Dear colleague,

Heat one chiplet in a long row and its neighbours warm too. With identical chiplets and links, two conductances fix the whole resistance matrix. Below are the result, two derivations that do not lean on each other, the assumptions behind each, and a way to test the model with three thermometers.

## The row and the result

Number the chiplets by integers $n$. Let $T_n$ be the steady temperature rise of chiplet $n$ above ambient, and $P_n$ the heat power released in it. Each chiplet has one temperature. It loses heat to ambient through a conductance $G_0>0$ and exchanges heat with each of its two neighbours through a conductance $G_c>0$. Energy conservation at chiplet $n$ reads

$$P_n=G_0T_n+G_c(T_n-T_{n-1})+G_c(T_n-T_{n+1}).\tag{1}$$

Define $R_n$ as the rise of chiplet $n$ per unit power released in chiplet 0, with every other chiplet unpowered. Since the row looks the same from every chiplet, the matrix element linking a source at $m$ to a thermometer at $n$ is $R_{n-m}$. The claim is

$$R_n=\frac{r^{|n|}}{\sqrt{G_0^2+4G_0G_c}},\qquad r+\frac1r=2+\frac{G_0}{G_c},\qquad 0<r<1,\tag{2}$$

together with the sum rule

$$\sum_{n=-\infty}^{\infty}R_n=\frac1{G_0}.\tag{3}$$

The condition on $r$ selects one number. The two roots of the quadratic $r^2-(2+G_0/G_c)r+1=0$ have product 1 and a sum greater than 2, so both are positive and one of them lies below 1:

$$r=1+\frac{G_0}{2G_c}-\sqrt{\frac{G_0}{G_c}+\frac{G_0^2}{4G_c^2}}.\tag{4}$$

For numbers I use a model row on a silicon interposer. The chiplet centres are $p$ = 12 mm apart, and the interposer is $w$ = 10 mm wide and $t$ = 0.7 mm thick. Let the interposer be the sole path between neighbours, with one-dimensional conduction from centre to centre and all heat loss to ambient placed at the centres. Then $G_c=kwt/p$. With the thermal conductivity of silicon, $k$ = 130 W/(m K) (compiled value, Ioffe Institute), this gives $G_c$ = 0.0758 W/K. For the path to ambient I take an assumed $G_0$ = 0.1 W/K. All temperatures computed from these two conductances belong to the model row.

A better link cools the heated chiplet throughout, while each neighbour first warms and then cools again, and the maximum comes at a larger $G_c$ the farther away the neighbour is. The curves are $R_0$ to $R_3$ from (2) against $G_c$, with $G_0$ held at 0.1 W/K. The vertical line marks the model row, which lies to the left of all three maxima.

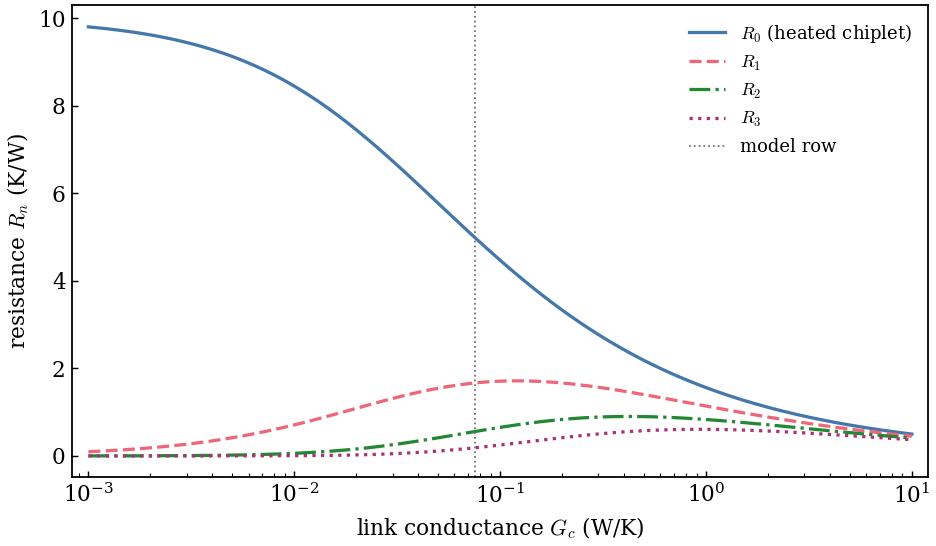

## First derivation: folding up the row

This route uses the rules for conductances in series and in parallel, first on a finite row and then in the limit of a long one.

**Step 1: a recursion for half a row.** Stand on a chiplet and look to the right, where $N$ more chiplets follow. Let $Y_N$ be the heat flow into that side per unit temperature rise of the chiplet you stand on. The flow first crosses a link $G_c$. At the next chiplet it finds two parallel paths: $G_0$ to ambient, and $Y_{N-1}$ into the rest of the row. Hence

$$\frac1{Y_N}=\frac1{G_c}+\frac1{G_0+Y_{N-1}},\qquad\text{or}\qquad Y_N=f(Y_{N-1}),\tag{5}$$

with

$$f(y)=\frac{G_c(G_0+y)}{G_c+G_0+y}=G_c-\frac{G_c^2}{G_c+G_0+y}.\tag{6}$$

The starting value $Y_0\ge0$ describes the end of the row. An insulated end has $Y_0=0$, and an end with an extra path to ambient has $Y_0>0$.

**Step 2: the recursion converges.** For two non-negative arguments, (6) gives

$$f(y)-f(y')=\frac{G_c^2\,(y-y')}{(G_c+G_0+y)(G_c+G_0+y')}.$$

Both brackets in the denominator are at least $G_c+G_0$. Each step therefore shrinks the distance between two sequences at least by the factor

$$q=\left(\frac{G_c}{G_c+G_0}\right)^2<1.$$

A fixed point $Y=f(Y)$ obeys $Y(G_c+G_0+Y)=G_c(G_0+Y)$, which simplifies to

$$Y^2+G_0Y-G_0G_c=0.\tag{7}$$

The product of the two roots is negative, so exactly one is positive:

$$Y=\frac{-G_0+\sqrt{G_0^2+4G_0G_c}}2.\tag{8}$$

Applying the shrinking factor $N$ times gives $|Y_N-Y|\le q^N|Y_0-Y|$. The half-row thus tends to the same input conductance $Y$ whatever the non-negative end conductance.

**Step 3: the heated chiplet.** Heat released in chiplet 0 has three parallel ways out: directly to ambient, into the left half-row and into the right half-row. With $M$ chiplets on the left and $N$ on the right, its resistance is $1/(G_0+Y_M+Y_N)$. As both numbers grow, this tends to

$$R_0=\frac1{G_0+2Y}=\frac1{\sqrt{G_0^2+4G_0G_c}},\tag{9}$$

where the last step inserts (8).

**Step 4: the decay along the row.** Take chiplet $k\ge0$ on the right-hand side, with $N-k$ chiplets beyond it. The heat flowing onward from it can be written in two ways:

$$G_c(T_k-T_{k+1})=Y_{N-k}\,T_k.$$

Therefore $T_{k+1}/T_k=1-Y_{N-k}/G_c$. For fixed $k$ and growing $N$ this ratio tends to

$$r=1-\frac{Y}{G_c},\tag{10}$$

which is the same for every $k$. Multiplying $n$ such ratios gives $R_n=R_0r^n$ for $n\ge0$. The left-hand side has the same links and the same limit, so $R_n=R_0r^{|n|}$ for all $n$.

It remains to identify $r$. Put $Y=G_c(1-r)$ into (7):

$$G_c^2(1-r)^2+G_0G_c(1-r)-G_0G_c=0\quad\Longrightarrow\quad G_c(1-r)^2=G_0r.\tag{11}$$

Since $Y>0$, (10) gives $r<1$. The left side of the last equation is then positive, so $r>0$. Division by $G_cr$ yields $r+1/r-2=G_0/G_c$, and (2) is complete.

**Step 5: the sum.** The geometric series gives

$$\sum_{n=-\infty}^{\infty}r^{|n|}=1+\frac{2r}{1-r}=\frac{1+r}{1-r}=\frac{2G_c-Y}{Y}=1+\frac{2(G_c-Y)}{Y}.$$

Equation (7) can be written $G_0(G_c-Y)=Y^2$, so $(G_c-Y)/Y=Y/G_0$. The sum is therefore $(G_0+2Y)/G_0$. Multiplication by $R_0=1/(G_0+2Y)$ leaves $1/G_0$, which is (3).

**Numbers.** For the model row, $Y$ = 0.0504 W/K, $r$ = 0.335 and $R_0$ = 4.98 K/W. The recursion also treats short rows. With insulated ends and the heated chiplet in the middle:

| Chiplets on each side | Resistance of the heated chiplet (K/W) |
|---|---|
| 0 | 10.000 |
| 1 | 5.3690 |
| 2 | 5.0216 |
| 3 | 4.9840 |
| infinite row | 4.9793 |

The centre of the seven-chiplet row has a resistance 0.0951 percent above that of the infinite row. The sign follows from (6): $f$ increases with $y$, so a sequence that starts at $Y_0=0$ stays below $Y$, and the insulated short row offers the heat less conductance.

## Second derivation: waves of power

This route never cuts the row. It uses the fact that a shift by one chiplet leaves the row unchanged.

**Step 1: transform the heat balance.** Set $P_0=1$ and all other powers to zero in (1), in units where $T_n$ becomes $R_n$:

$$(G_0+2G_c)R_n-G_c(R_{n+1}+R_{n-1})=\delta_{n0}.\tag{12}$$

Here $\delta_{n0}$ is 1 for $n=0$ and 0 otherwise. Look for a solution with finite $\sum_n|R_n|$ and define

$$\hat R(\theta)=\sum_{n=-\infty}^{\infty}R_n\,e^{-in\theta},\qquad -\pi\le\theta\le\pi.\tag{13}$$

Multiply (12) by $e^{-in\theta}$ and sum over $n$. Relabelling the sums turns $R_{n+1}$ into $e^{i\theta}\hat R$ and $R_{n-1}$ into $e^{-i\theta}\hat R$. The two phases add to $2\cos\theta$, so

$$\hat R(\theta)=\frac1{G_0+2G_c(1-\cos\theta)}.\tag{14}$$

The denominator is at least $G_0$, so the division is allowed for every $\theta$.

**Step 2: read off the sum rule.** At $\theta=0$ the definition (13) is the plain sum of all $R_n$, and (14) gives $1/G_0$. This proves (3) before any single $R_n$ is known.

**Step 3: transform back.** Multiply (13) by $e^{in\theta}$ and integrate over one period. Absolute convergence permits integration term by term, and one term survives:

$$R_n=\frac1{2\pi}\int_{-\pi}^{\pi}\frac{e^{in\theta}\,d\theta}{G_0+2G_c(1-\cos\theta)}.\tag{15}$$

The denominator is even in $\theta$, so $R_{-n}=R_n$, and it is enough to treat $n\ge0$.

**Step 4: evaluate the integral.** Put $z=e^{i\theta}$. Then $d\theta=dz/(iz)$ and $2\cos\theta=z+1/z$, and the path becomes the unit circle, run counter-clockwise:

$$R_n=\frac1{2\pi i}\oint\frac{z^n\,dz}{(G_0+2G_c)z-G_c(z^2+1)}.$$

The denominator equals $-G_c\,[z^2-(2+G_0/G_c)z+1]$. Its zeros have product 1 and sum $2+G_0/G_c$. They are the numbers $r$ and $1/r$ of (2), so

$$R_n=\frac1{2\pi i}\oint\frac{z^n\,dz}{-G_c(z-r)(z-1/r)}.\tag{16}$$

For $n\ge0$ the numerator has no pole. The zero at $r$ lies inside the circle and the one at $1/r$ outside. The residue theorem gives

$$R_n=\frac{r^n}{-G_c(r-1/r)}=\frac{r^n}{G_c(1/r-r)}.\tag{17}$$

**Step 5: simplify the prefactor.** Since $1/r>r$,

$$\frac1r-r=\sqrt{\left(r+\frac1r\right)^2-4}=\sqrt{\frac{G_0^2}{G_c^2}+\frac{4G_0}{G_c}}.$$

Multiplication by $G_c$ gives $\sqrt{G_0^2+4G_0G_c}$. With $R_{-n}=R_n$ this is (2).

**Step 6: close the argument.** The sequence found is absolutely summable, because $r<1$. It solves (12): inserting (15) on the left cancels the denominator and leaves $\frac1{2\pi}\int_{-\pi}^{\pi}e^{in\theta}d\theta=\delta_{n0}$. It is also the one summable solution, since (14) fixes $\hat R$ and (15) then fixes every $R_n$.

**Numbers.** Equation (14) is itself a resistance. A power pattern proportional to $e^{in\theta}$ produces a temperature pattern of the same shape, multiplied by $\hat R(\theta)$. Two patterns matter for your row:

- *All chiplets on.* Equal power $P$ everywhere is the case $\theta=0$. Each chiplet rises by $P/G_0$, and no heat crosses the links because neighbours have equal temperatures. For $P$ = 4 W this is 40 K.
- *Every second chiplet on.* The power is $P$ at even $n$ and zero at odd $n$, or $\frac P2[1+(-1)^n]$. This mixes $\theta=0$ and $\theta=\pi$ equally, and a powered chiplet rises by

$$T_{\text{on}}=\frac P2\left(\frac1{G_0}+\frac1{G_0+4G_c}\right).\tag{18}$$

For the same $P$ this is 25.0 K. A single powered chiplet in the row rises by $PR_0$ = 19.9 K.

The sum rule also bounds every other pattern. All $R_n$ are positive, so if no chiplet releases more than $P$, then $T_n=\sum_mR_{n-m}P_m\le P/G_0$. Switching on the whole row at full power is the worst case for every chiplet in it.

## What each route assumes

Both routes share the premises behind (1):

- The state is steady, and each chiplet has a single temperature.
- Heat flows are proportional to temperature differences, with conductances that do not depend on temperature.
- All chiplets see the same ambient temperature.
- All $G_0$ are equal, all $G_c$ are equal, and links join nearest neighbours alone.
- Both conductances are positive. At $G_0=0$ the factor $q$ in the first route becomes 1, and the denominator in (14) vanishes at $\theta=0$.

**The first route** adds a statement about the ends: the infinite row is the limit of finite rows, each closed by a non-negative conductance to ambient and with no heat source at its ends. It does not assume that the temperature decays. The decay comes out of the recursion. The route depends on the ladder structure, because (5) requires that all heat going to the right pass through one link. A link that jumps over a chiplet breaks this step. Unequal chiplets do not: (5) then holds with the local values of $G_0$ and $G_c$ at each step, although the fixed point (8) is lost.

**The second route** assumes that the $R_n$ have a finite absolute sum. This replaces the statement about the ends. It excludes the additional solutions $Ar^n+Br^{-n}$ of the source-free balance, each of which grows without limit on at least one side unless $A=B=0$. The route depends on the row being unchanged by a shift, so one odd chiplet breaks it. Longer links do not: a conductance $G_2\geq 0$ between second neighbours adds $2G_2(1-\cos2\theta)$ to the denominator of (14). The sum rule survives this change, because the new term vanishes at $\theta=0$, while the integral (15) acquires a different denominator.

So the first route tolerates differences between chiplets, and the second tolerates longer links. Their shared ground is the uniform row with nearest-neighbour links, and there they give the same matrix.

## A test with three thermometers

Power one chiplet far from the ends with a known $P$, and read $T_0$ on it and $T_1$ on its neighbour. From (2), $r=T_1/T_0$ and $R_0=T_0/P$. Equation (17) at $n=0$ gives $G_c=r/[(1-r^2)R_0]$, and (11) gives $G_0=G_c(1-r)^2/r$. In terms of the readings,

$$G_c=\frac{P\,T_1}{T_0^2-T_1^2},\qquad G_0=\frac{P\,(T_0-T_1)}{T_0\,(T_0+T_1)}.\tag{19}$$

Two readings fix two conductances, so they cannot test the model. The third reading can, because (2) demands

$$T_2=\frac{T_1^2}{T_0}.\tag{20}$$

Take invented readings as an example: $P$ = 4 W, $T_0$ = 20.4 K and $T_1$ = 7.1 K. Then (19) gives $G_0$ = 0.0948 W/K and $G_c$ = 0.0776 W/K, and (20) predicts $T_2$ = 2.47 K.

To judge a mismatch, let each of the three readings be wrong by at most $\delta$. To first order in $\delta$, the error of $T_1$ moves the prediction by at most $2r\delta$, and that of $T_0$ by at most $r^2\delta$. The reading of $T_2$ itself adds $\delta$. The largest mismatch that reading errors can cause is therefore

$$\delta\,(1+2r+r^2)=\delta\,(1+r)^2.\tag{21}$$

For $\delta$ = 0.1 K in the example this is 0.182 K. A larger difference between the measured $T_2$ and (20) contradicts at least one premise of the infinite uniform row. The two conductances from (19) reproduce $T_0$ and $T_1$ exactly. If the mismatch stays within the bound, they reproduce $T_2$ to within (21), and (2) then supplies the model's remaining matrix elements.